Worked problem: capillary pull-in of a compliantly held template

Statement

In ultraviolet imprint a template is lowered onto a pattern of resist drops. Each drop that it touches becomes a liquid bridge, which pulls the template toward the substrate against the stiffness of its holder. Consider the following model.

A field of 26 mm × 33 mm carries equal drops of total volume V = 50 nL, one at the centre of each cell of a square grid of pitch p = 250 µm. The assumed parameters of the model are a surface tension γ = 0.030 N/m, a contact angle θ₁ = 20° on the substrate, a contact angle θ₂ = 30° on the template, and a holder stiffness k = 1.0 N/µm. Both angles are measured through the liquid, and C = cos θ₁ + cos θ₂. All numerical results belong to this model.

Template and substrate are rigid, flat and parallel, and the template moves along their normal. The gap between them is h. The holder is a linear spring. Its unloaded gap h₀ is the gap that the template would take, under its own weight, if the liquid exerted no force; lowering the holder reduces h₀.

The liquid keeps its volume and does not cavitate. The bridges are axisymmetric and separate, and their contact lines move freely at the stated angles. The gas between them stays at ambient pressure. Gravity on the liquid and long-range forces between the surfaces are left out. The gap is taken to be thin compared with the radius of a bridge, and parts (b) to (d) use the leading order in that ratio.

(a) Derive the capillary force on the template as a function of h.

(b) Find the condition for a stable gap to exist, and the last stable gap.

(c) Show that the drops bridge the gap at h₀ = 3.0 µm. Find the equilibrium gaps at this setting and the energy barrier that protects the stable one.

(d) Find the setting at which the template is pulled in. Describe what happens at h₀ = 2.5 µm, and find the stiffness or the volume that would give a stable gap there.

(e) Find the first-order change in the threshold caused by the rims of the bridges.

Solution

(a) The capillary force

Let there be N drops, each of volume v = V/N. Describe one bridge by its radius r(z), with z = 0 on the substrate and z = h on the template, and write r′ = dr/dz. Its volume and its mean radius R are related by

v = π ∫ r² dz = πR²h,

where all integrals over z run from 0 to h. By Young's equation, wetting unit area of a solid with contact angle θ changes the free energy by −γ cos θ. Adding the energy of the liquid surface gives the free energy of the bridge, measured from that of the dry plates:

E₁ = 2πγ ∫ r √(1 + r′²) dz − πγ [r(0)² cos θ₁ + r(h)² cos θ₂].   (1)

Introduce the linear function

u(z) = −cos θ₁ + Cz/h,

which runs from −cos θ₁ on the substrate to cos θ₂ on the template. The square bracket in (1) is the difference of ur² between the two plates, so it equals

∫ (ur²)′ dz = (C/h) ∫ r² dz + 2 ∫ u r r′ dz.

The first integral on the right is v/π. Equation (1) therefore becomes

E₁ = −γCv/h + 2πγ ∫ r [√(1 + r′²) − u r′] dz.   (2)

At fixed h and v the first term does not depend on the shape of the meniscus. In the second, r differs from R by an amount of order h, so for h ≪ R the factor r may be replaced by R. The volume constraint then fixes R and leaves the slope free, and the bracket can be minimised at each height separately. It is a convex function of r′, with its minimum at

r′/√(1 + r′²) = u,

where it takes the value √(1 − u²). This slope meets both plates at the prescribed angles. The curvature of the profile is du/dz = C/h, so the profile is a circular arc. Changing the variable of integration from z to u gives

E₁ = −γCv/h + 2πγ f R h,   (3)

with the pure number

f = (1/C) ∫ √(1 − u²) du = (π − θ₁ − θ₂ + sin θ₁ cos θ₁ + sin θ₂ cos θ₂)/(2C).

Here u runs from −cos θ₁ to cos θ₂, and the angles are in radians.

Count the force F as positive when it closes the gap, so that F = d(NE₁)/dh at constant volume. Since Rh = √(vh/π), the derivative of Rh is R/2, and

F = γCV/h² + πγ f N R = (γCV/h²)(1 + ε),   ε = f h/(C R).   (4)

The term ε is the contribution of the rims and is of first order in h/R. At leading order

F = γCV/h².   (5)

This is the Laplace pressure deficit γC/h acting on the wetted area V/h of one plate. Both factors grow as the gap closes. The force is attractive for C > 0, and it depends on the drop pattern through the total volume alone.

With the data of the problem C = 1.806, and

γCV = (0.030 N/m)(1.806)(5 × 10⁻¹¹ m³) = 2.71 × 10⁻¹² N m².

(b) Equilibrium and stability

The energy of spring and liquid together is

U(h) = ½ k (h₀ − h)² − γCV/h.   (6)

A gap is an equilibrium if dU/dh = 0, and it is stable if U has a local minimum there. The equilibrium condition is

k (h₀ − h) = γCV/h².   (7)

Define the reduced gap x and the reduced load Λ by

x = h/h₀,   Λ = 27γCV/(4kh₀³).

Both are pure numbers, because γCV and kh₀³ both have the unit N m². Equation (7) becomes

x²(1 − x) = 4Λ/27.   (8)

The left side vanishes at x = 0 and at x = 1, and it obeys the identity

4/27 − x²(1 − x) = (x − 2/3)²(x + 1/3).

For positive x it therefore cannot exceed 4/27, a value that it reaches at x = 2/3. Its derivative x(2 − 3x) shows that it rises up to that point and falls beyond it. Equation (8) has two positive roots for 0 < Λ < 1, one on each side of 2/3. They merge at Λ = 1, and for Λ > 1 there is no positive root.

Stability is decided by the effective stiffness, the second derivative of U. Using (7) to eliminate γCV,

k_eff = k − 2γCV/h³ = k (3 − 2/x).   (9)

The root with x > 2/3 is stable and the root with x < 2/3 is unstable. At Λ = 1 the effective stiffness vanishes while the third derivative of U, equal to 6γCV/h⁴, does not. The merged root is thus a point of inflection, from which a small downward displacement grows. There is no stable gap once

γCV ≥ 4kh₀³/27,   (10)

and the last stable gap, meaning the lower limit of the stable branch, is 2h₀/3 at the threshold. For fixed k and V, the pull-in setting h₀c and the last stable gap h_c are

h₀c = (27γCV/(4k))^(1/3),   h_c = 2h₀c/3 = (2γCV/k)^(1/3).   (11)

The roots below threshold can be written in closed form. The substitution x = (1 + 2 cos φ)/3, together with cos 3φ = 4 cos³φ − 3 cos φ, turns x²(1 − x) into 2(1 − cos 3φ)/27. Equation (8) then reads cos 3φ = 1 − 2Λ. With β = arccos(1 − 2Λ), taken between 0 and π, the stable and unstable roots are

x_s = [1 + 2 cos(β/3)]/3,   x_u = [1 + 2 cos((2π − β)/3)]/3.   (12)

The third root is negative and is not a gap.

(c) The template at h₀ = 3.0 µm

The field has the area A = 858 mm². It holds N = A/p² = 13728 drops, each of volume v = 3.64 pL. Before it is touched, a drop is a spherical cap of height H on a sphere of radius H/(1 − cos θ₁). The volume of a cap is πH² times the difference between the sphere radius and H/3, so

v = πH³ (2 + cos θ₁)/[3(1 − cos θ₁)].

Solving for the height gives H = 4.15 µm. This exceeds h₀, so the descending template has met the drops and formed bridges before the holder reaches the stated setting.

The reduced load is

Λ = 27 (2.71 × 10⁻¹² N m²)/[4 (1.00 × 10⁶ N/m)(3.00 × 10⁻⁶ m)³] = 0.677.

It is less than 1, and (12) with β = 1.93 rad gives x_s = 0.866 and x_u = 0.414. The two equilibrium gaps are

h_s = 2.60 µm (stable),   h_u = 1.24 µm (unstable).

At the stable gap the spring is extended by 0.401 µm and carries

k (h₀ − h_s) = (1.0 N/µm)(0.401 µm) = 0.401 N.

The liquid supplies the same force as a pressure deficit of 20.8 kPa on a wetted area of 19.2 mm². Each bridge has the mean radius R = 21.1 µm, so that h/R = 0.12.

Equation (9) gives k_eff = 0.691 N/µm. Differentiating (7) with respect to the setting gives dh/dh₀ = k/k_eff = 1.45, so a small displacement of the holder produces a larger displacement of the template.

The barrier is the rise of (6) from the minimum to the neighbouring maximum:

ΔU = U(h_u) − U(h_s) = 3.26 × 10⁻⁷ J.

A template released from rest at a gap below h_u moves toward the substrate, although a stable gap exists at the same setting.

(d) Pull-in

From (11),

h₀c = [27 (2.71 × 10⁻¹² N m²)/(4 × 1.00 × 10⁶ N/m)]^(1/3) = 2.63 µm,

h_c = 2h₀c/3 = 1.76 µm.

The force at this point is kh₀c/3 = 0.878 N. Equations (9) and (12) give the following states as the holder is lowered through equilibrium to the threshold.

h₀ (µm) | Λ | h_s (µm) | F (N) | k_eff/k
4.0 | 0.286 | 3.81 | 0.186 | 0.902
3.0 | 0.677 | 2.60 | 0.401 | 0.691
2.7 | 0.929 | 2.06 | 0.635 | 0.384
2.63 | 1 | 1.76 | 0.878 | 0

As k_eff tends to zero, the response dh/dh₀ grows without bound.

At h₀ = 2.5 µm the reduced load is Λ = 1.17, which exceeds 1. The net closing force is

γCV/h² − k (h₀ − h) = (kh₀/x²) [4Λ/27 − x²(1 − x)].

By the identity in part (b) this is positive at every gap, and the template closes with the holder at rest. The premise of separate bridges holds until neighbours touch at R = p/2, which occurs at the gap

h_m = 4v/(πp²) = 74.2 nm.

There the capillary force (5) is 492 N, against a spring force of 2.43 N. The wetted fraction of the field, V/(Ah), is 3.32 % at the last stable gap and π/4 when the bridges touch. Most of the spreading up to contact between neighbours therefore takes place at gaps that this holder cannot keep stable.

The spring line just touches the capillary curve at h_c = 1.76 µm when the holder is set to h₀c = 2.63 µm. The figure shows the capillary force (5) and the spring force k(h₀ − h) against the gap for three settings, with k = 1.0 N/µm and V = 50 nL held fixed. At h₀ = 3.0 µm the line crosses the curve at the unstable gap h_u = 1.24 µm and the stable gap h_s = 2.60 µm, whereas at h₀ = 2.5 µm it lies below the curve everywhere and the template closes.

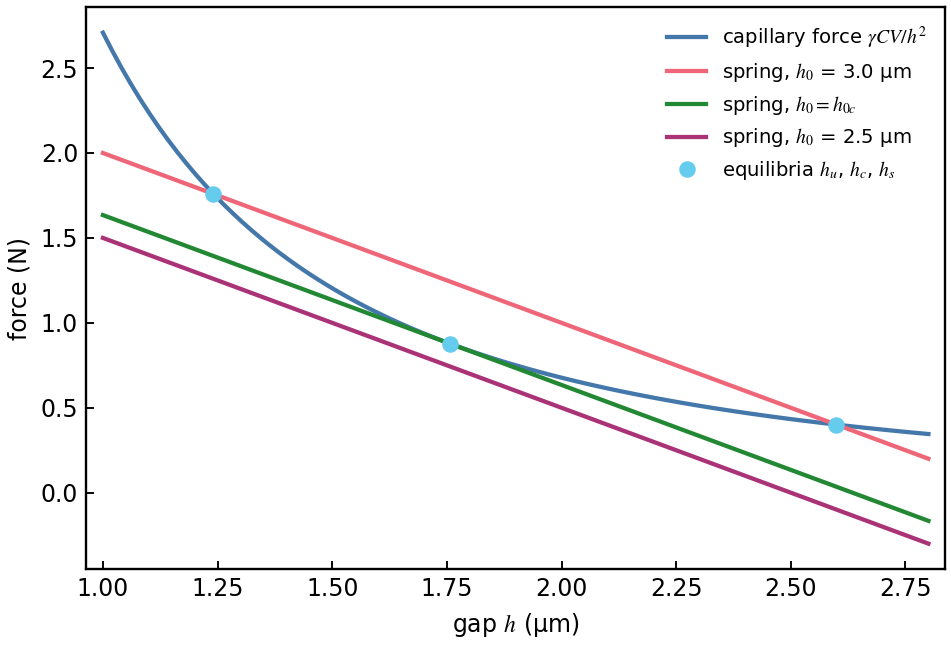

By (10), a stable gap at h₀ = 2.5 µm can be obtained with either a stiffer holder at the same volume,

k > 27γCV/(4h₀³) = 1.17 N/µm,

or a smaller volume with the same holder,

V < 4kh₀³/(27γC) = 42.7 nL.

In either case the stable gap lies above 2h₀/3. According to (11) the last stable gap falls as k^(−1/3), so halving it takes eight times the stiffness. To keep the template stable all the way down to h_m would take

k > 2γCV/h_m³ = 1.33 × 10⁴ N/µm.

(e) The rim term

With the full force (4), the setting that balances a gap h is h₀ = h + F(h)/k. Its derivative with respect to h is k_eff/k, so pull-in occurs at the minimum of this function. Because R varies as h^(−1/2), the rim term varies as h^(3/2). Write y = h/h_c, with h_c still given by (11), and let ε_c be the value of ε at h_c. Since γCV/k = h_c³/2,

h₀/h_c = y + 1/(2y²) + ε_c/(2√y).   (13)

The minimum satisfies

1 − y⁻³ − (ε_c/4) y^(−3/2) = 0.

Putting y = 1 + δ and keeping first order gives 3δ = ε_c/4, or δ = ε_c/12. The sum of the first two terms of (13) is stationary at y = 1, so to this order the minimum value is 3/2 + ε_c/2. The corrected pull-in setting and last stable gap are

h₀c* = h₀c (1 + ε_c/3),   h_c* = h_c (1 + ε_c/12).   (14)

For the given angles f = 0.837. At h_c the mean radius is R = 25.7 µm, and

ε_c = (0.837)(1.76 µm)/[(1.806)(25.7 µm)] = 0.0317.

The rims add to the attraction and bring on pull-in at a larger setting. They raise the pull-in setting by 1.1 %, from 2.634 µm to 2.662 µm, and the last stable gap by 0.26 %, from 1.756 µm to 1.761 µm.